## Optimal crossing probability for fixed-effort splitting

An ion that reaches the deep tail of an implanted profile is a rare event, with a small probability $P$. Splitting replaces this event by a chain of $m$ likelier ones: the ion passes from each depth level to the next, and each passage is estimated by its own set of trials. More levels make each passage likelier, but they also add stages to be paid for. This section finds the crossing probability per level at which the variance times the work is least.

### Premises and notation

Let $z_0<z_1<\dots<z_m$ be depths. Every trajectory starts at $z_0$, and $P$ is the probability that it reaches $z_m$. A trajectory must cross the levels in order. With $p_i$ the probability that an ion which has reached $z_{i-1}$ goes on to reach $z_i$, the chain rule for conditional probabilities gives

$$P=\prod_{i=1}^{m}p_i ,\qquad 0<p_i<1 .$$

The calculation proceeds in stages. In stage $i$, $N$ trials start on level $z_{i-1}$, and $S_i$ of them reach $z_i$. The states of the successful ions (energy, direction, lateral position) are stored. The $N$ starting states of the next stage are drawn from this store with replacement. The number $N$ is the same in every stage, which is the meaning of *fixed effort*. The estimator is

$$\hat P=\prod_{i=1}^{m}\hat p_i ,\qquad \hat p_i=\frac{S_i}{N}.$$

Four premises are used.

1. **Independent levels.** The probability $p_i$ is the same for every state in which an ion can arrive at $z_{i-1}$, and different trials use independent random numbers.
2. **Equal cost.** Each trial costs the same amount $c$. This amount depends neither on the stage nor on the spacing of the levels.
3. **Full stages.** If a stage yields no crossing, the later stages are still run, from any admissible states on their starting levels, and are charged. The estimate is then zero because one factor is zero.
4. **Large effort.** $N$ tends to infinity while $m$ and $P$ stay fixed.

By premises 2 and 3 the work of one run is

$$W=cNm .$$

### Variance of the estimator

Given everything that happened in the earlier stages, the $N$ trials of stage $i$ are independent, and each succeeds with probability $p_i$, whatever its starting state. Hence $S_i$ has the binomial distribution with parameters $N$ and $p_i$. This conditional distribution does not depend on the earlier stages, so $S_1,\dots,S_m$ are independent.

The binomial mean $Np_i$ and variance $Np_i(1-p_i)$ give

$$\langle \hat p_i\rangle=p_i,\qquad
\langle \hat p_i^{\,2}\rangle=p_i^2+\frac{p_i(1-p_i)}{N}.$$

For independent factors the mean of a product is the product of the means. Therefore $\langle\hat P\rangle=P$, so the estimator is unbiased, and

$$\frac{\langle\hat P^2\rangle}{P^2}=\prod_{i=1}^{m}\left(1+\frac{1-p_i}{Np_i}\right).$$

The squared relative error $\delta^2=\operatorname{Var}(\hat P)/P^2$ is this product minus one:

$$\delta^2=\prod_{i=1}^{m}\left(1+\frac{1-p_i}{Np_i}\right)-1 .$$

Expanding the product in powers of $1/N$ at fixed $m$ gives

$$\lim_{N\to\infty}N\delta^2=\sum_{i=1}^{m}\frac{1-p_i}{p_i}=\sum_{i=1}^{m}\frac1{p_i}-m .$$

### Equal levels for a given number of stages

For given $m$ and $P$, the inequality between the arithmetic and geometric means of the positive numbers $1/p_i$ states that

$$\sum_{i=1}^{m}\frac1{p_i}\;\ge\; m\left(\prod_{i=1}^{m}\frac1{p_i}\right)^{1/m}=mP^{-1/m},$$

with equality if and only if all $p_i$ are equal. The work $cNm$ does not depend on how $P$ is divided among the stages. The best division is therefore

$$p_1=\dots=p_m=p=P^{1/m}.$$

For equal levels the squared relative error at finite $N$ becomes

$$\delta^2=\left(1+\frac{1-p}{Np}\right)^m-1 ,$$

and its product with the work has the limit

$$\lim_{N\to\infty}\delta^2W=c\,G(m),\qquad G(m)=m^2\,\frac{1-p}{p}=m^2\left(P^{-1/m}-1\right).$$

One factor $m$ comes from the errors, which add over the stages, and the other comes from the work. Since $P$ is fixed, minimising $G$ minimises the absolute variance times the work as well as $\delta^2W$.

### Minimisation

Introduce the positive quantities

$$L=-\ln P,\qquad x=-\ln p .$$

From $p^m=P$ follows $mx=L$, so $m=L/x$. Substituting this and $p=e^{-x}$ gives

$$G=L^2g(x),\qquad g(x)=\frac{e^x-1}{x^2}.$$

The rare-event probability has separated into the prefactor $L^2$. The best $x$ thus does not depend on $P$, as long as $m$ is treated as a continuous variable.

The quotient rule gives

$$g'(x)=\frac{x e^x-2(e^x-1)}{x^3}=\frac{e^x}{x^3}\,h(x),\qquad h(x)=x-2+2e^{-x}.$$

The prefactor $e^x/x^3$ is positive, so the sign of $g'$ is that of $h$. This function has the properties

$$h(0)=0,\qquad h'(x)=1-2e^{-x}.$$

It decreases for $0<x<\ln2$ and increases for $x>\ln 2$. Starting from zero, it is negative on $0<x\le\ln2$. At $x=2$ it equals $2e^{-2}>0$. Hence $h$ has one positive zero $x^*$, which lies between $\ln 2$ and 2. Since $g$ decreases below $x^*$ and increases above it, $x^*$ is the global minimum on $x>0$. The condition $h(x^*)=0$ reads

$$x^*=2\left(1-e^{-x^*}\right),$$

or, in terms of the crossing probability $p^*=e^{-x^*}$,

$$\boxed{-\ln p^*=2(1-p^*)},\qquad 0<p^*<1 .$$

The value $p=1$ also satisfies the equation. It corresponds to the zero of $h$ at $x=0$, which is outside the domain.

**Closed form.** Put $u=x^*-2$. The condition becomes $u=-2e^{-2}e^{-u}$, that is, $ue^u=-2e^{-2}$. The solutions are the two real branches of the Lambert function. The root $u=-2$ belongs to $x=0$. The other root has $u>-1$, because $h(1)=2/e-1<0$ implies $x^*>1$, and it lies on the principal branch $W_0$. Therefore

$$x^*=2+W_0(-2e^{-2}),\qquad p^*=1-\frac{x^*}{2}=-\tfrac12W_0(-2e^{-2}).$$

Numerically, $x^*=$ 1.5936 and $p^*=$ 0.2032.

**Number of levels.** From $m=L/x$ the ideal continuous number is

$$m^*=\frac{|\ln P|}{x^*},$$

with the coefficient $1/x^*=$ 0.6275. The condition $m\ge1$ requires $x\le L$, so this minimum is attainable if $P\le p^*$.

**Least value.** At the minimum $e^{-x^*}=(2-x^*)/2$, hence $e^{x^*}-1=x^*/(2-x^*)$. Inserting this in $g$ gives

$$G_{\min}=\frac{L^2}{x^*(2-x^*)}.$$

The least product of squared relative error and work grows as $(\ln P)^2$. For direct simulation, $m=1$, it is $c(1/P-1)$.

The minimisation over the crossing probability is illustrated by plotting $G/G_{\min}$ against $p$, with $P$ held fixed and $m$ treated as continuous; in this ratio the prefactor $L^2$ cancels, so the curve does not depend on the value of $P$. It has a single, broad minimum at $p^*=$ 0.203 and rises on both sides, towards few levels with rare crossings on the left and many levels with likely crossings on the right.

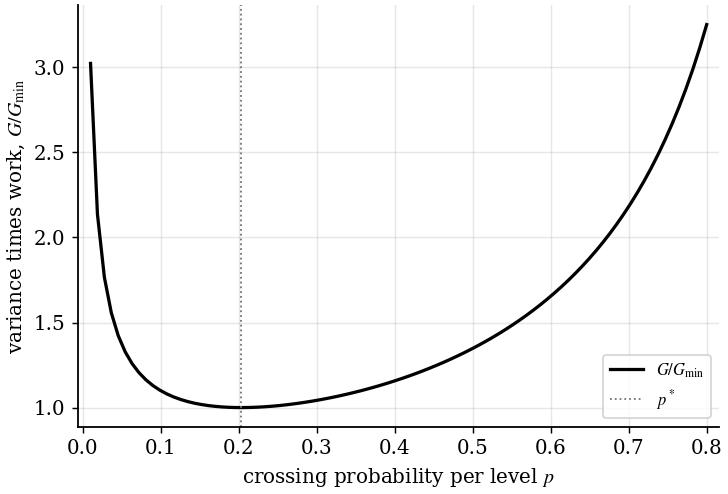

### Whole numbers of levels

The number of stages must be an integer. As $m=L/x$ increases, $x$ decreases, so $G(m)$ falls up to $m^*$ and rises beyond it. For $m^*>1$ the best integer is therefore one of the two integers next to $m^*$, or $m^*$ itself if it is an integer. Comparing $G$ at the two neighbours settles the choice.

The penalty for a small departure from $m^*$ follows from the second derivative. With $r=m/m^*$,

$$\frac{G}{G_{\min}}=\frac{r^2\left(e^{x^*/r}-1\right)}{e^{x^*}-1}.$$

To expand this about $r=1$, first take the logarithm of $g$:

$$\frac{d^2\ln g}{dx^2}=\frac{2}{x^2}-\frac{e^x}{(e^x-1)^2}.$$

At $x^*$ the relations $e^{x^*}=2/(2-x^*)$ and $e^{x^*}-1=x^*/(2-x^*)$ turn the last term into $2(2-x^*)/x^{*2}$. The second derivative is then

$$\left.\frac{d^2\ln g}{dx^2}\right|_{x^*}=\frac{2(x^*-1)}{x^{*2}}.$$

The first derivative vanishes at $x^*$, and $x-x^*=-x^*(r-1)$ to first order in $r-1$. Thus

$$\frac{G}{G_{\min}}=1+(x^*-1)(r-1)^2+O\!\left((r-1)^3\right).$$

The loss is of second order in the relative error of the number of levels.

### The role of the cost premise

The optimum depends on premise 2. To see this, let the ion be lost at a constant rate $1/\lambda$ per unit depth, so that it survives a further depth $s$ with probability $e^{-s/\lambda}$. For levels a distance $\Delta$ apart, $p=e^{-\Delta/\lambda}$ and $x=\Delta/\lambda$. The mean depth covered in one trial is the integral of the survival probability,

$$\int_0^{\Delta}e^{-s/\lambda}\,ds=\lambda(1-p).$$

Suppose that the cost is proportional to this depth, with no fixed part. The quantity to be minimised is then proportional to

$$L^2\,\frac{(e^x-1)(1-e^{-x})}{x^2}=L^2\left(\frac{\sinh(x/2)}{x/2}\right)^2 .$$

The series $\sinh y/y=1+y^2/6+\dots$ has positive coefficients, so this expression increases with $x$ for all $x>0$. It has no interior minimum, and each increase in the number of levels lowers it. The value $p^*$ thus belongs to trials with a fixed charge, such as a model in which restoring a stored state carries the whole cost.

### Illustration: deep phosphorus tail in silicon

Consider a model of phosphorus ions in silicon whose deep tail is exponential. Ions start at a reference depth $z_0$ and are lost at a constant rate $1/\lambda$ per unit depth, with an assumed decay length $\lambda=$ 50 nm. The loss rate does not depend on the ion's state, so premise 1 holds. Each trial is charged the same cost $c$, whatever depth it covers. The target depth is the one reached with probability $P=$ 10⁻⁶, and the required relative standard deviation is $\delta=$ 0.05.

**Number of levels.** Here $L=$ 13.82, and the ideal continuous number is $m^*=L/x^*=$ 8.67. The two candidates are 8 and 9 levels. The table lists the objective for these and three other choices.

| Levels $m$ | Crossing probability $p$ | $G(m)$ | $G(m)/G_{\min}$ |
|---|---|---|---|
| 1 | 10⁻⁶ | 1.00 × 10⁶ | 3390 |
| 4 | 0.0316 | 490.0 | 1.662 |
| 8 | 0.178 | 295.9 | 1.0040 |
| 9 | 0.215 | 295.0 | 1.0008 |
| 18 | 0.464 | 374.0 | 1.269 |

The smaller value of the two candidates belongs to $m=$ 9, with $p=$ 0.2154.

**Level positions.** Equal crossing probabilities in an exponential tail require equal spacings

$$\Delta=\lambda x=\frac{\lambda L}{m}.$$

This gives $\Delta=$ 76.8 nm, and the target lies $\lambda L=$ 691 nm below $z_0$.

**Effort.** Solving the finite-$N$ expression for equal levels for $N$ gives

$$N=\frac{P^{-1/m}-1}{(1+\delta^2)^{1/m}-1}.$$

Rounded up to an integer, this is $N=$ 13125 trials per level, or 118125 trials in all. At the same $\delta$, the unrounded total $mN$ is smaller than with one level fewer or one level more, so the choice made in the limit of large $N$ also holds against its neighbours at this finite effort.

Direct simulation is the case $m=1$ of the same expression. It needs $(1/P-1)/\delta^2=$ 4.00 × 10⁸ trials. With the same charge per trial, splitting at $m=$ 9 reduces the work by a factor of 3390 in this model.